# Mobility needed for the Hall-null method

Hi Leilani,

Choose a ribbon with mobility $M$ above about 740 cm²/Vs; below that, the null method gives no reading.

The method finds the strain field $B_s$ in bent graphene. Strain acts like a magnetic field $+B_s$ in one valley and $-B_s$ in the other. We add a true field $B$, making them $B+B_s$ and $B-B_s$, and raise it from zero until the net Hall conductivity returns to zero at $B_0$.

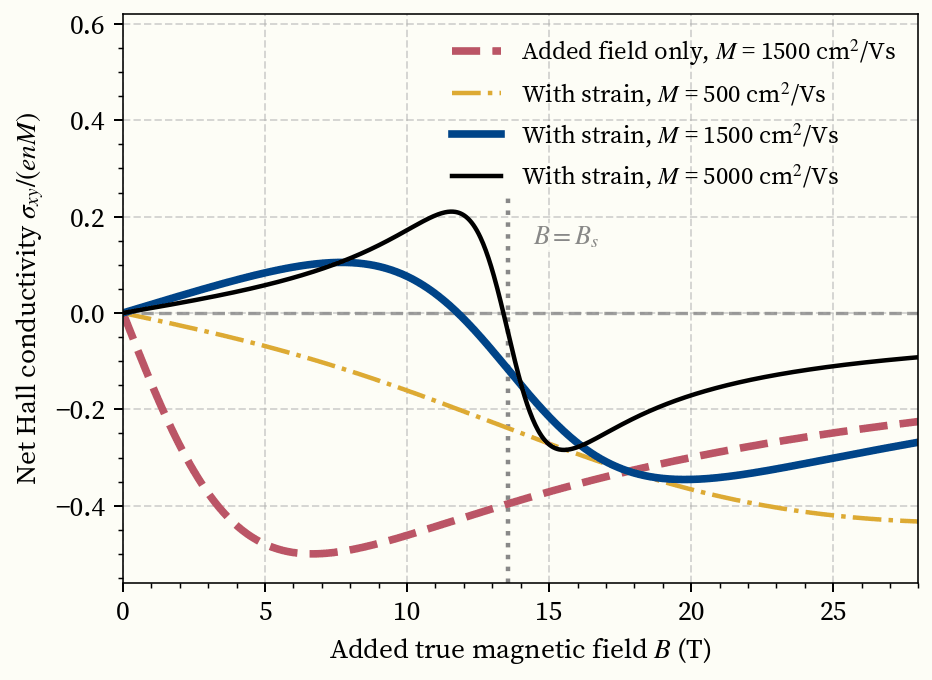

Try it on the solid blue curve: read $B_0$ where it crosses the zero line. Then read the field at the dip of the dashed red curve, which has the same mobility but no strain. That field is $1/M$. Square both readings, add them and take the root: you land on the dotted line.

This works because each valley's Hall term, $MF/(1+M^2F^2)$ in a field $F$, has equal size at two field strengths whose product is $1/M^2$. Cancellation therefore needs $(B_s+B_0)(B_s-B_0)=1/M^2$, or

$$B_s=\sqrt{B_0^2+1/M^2}.$$

A crossing away from $B=0$ requires $1/M<B_s$, hence my limit: $1/(13.5\ \text{T})\approx0.074$ m²/Vs. The yellow curve misses it.

This is a Drude model with equally filled valleys and unresolved Landau levels.

Best,
Tomasz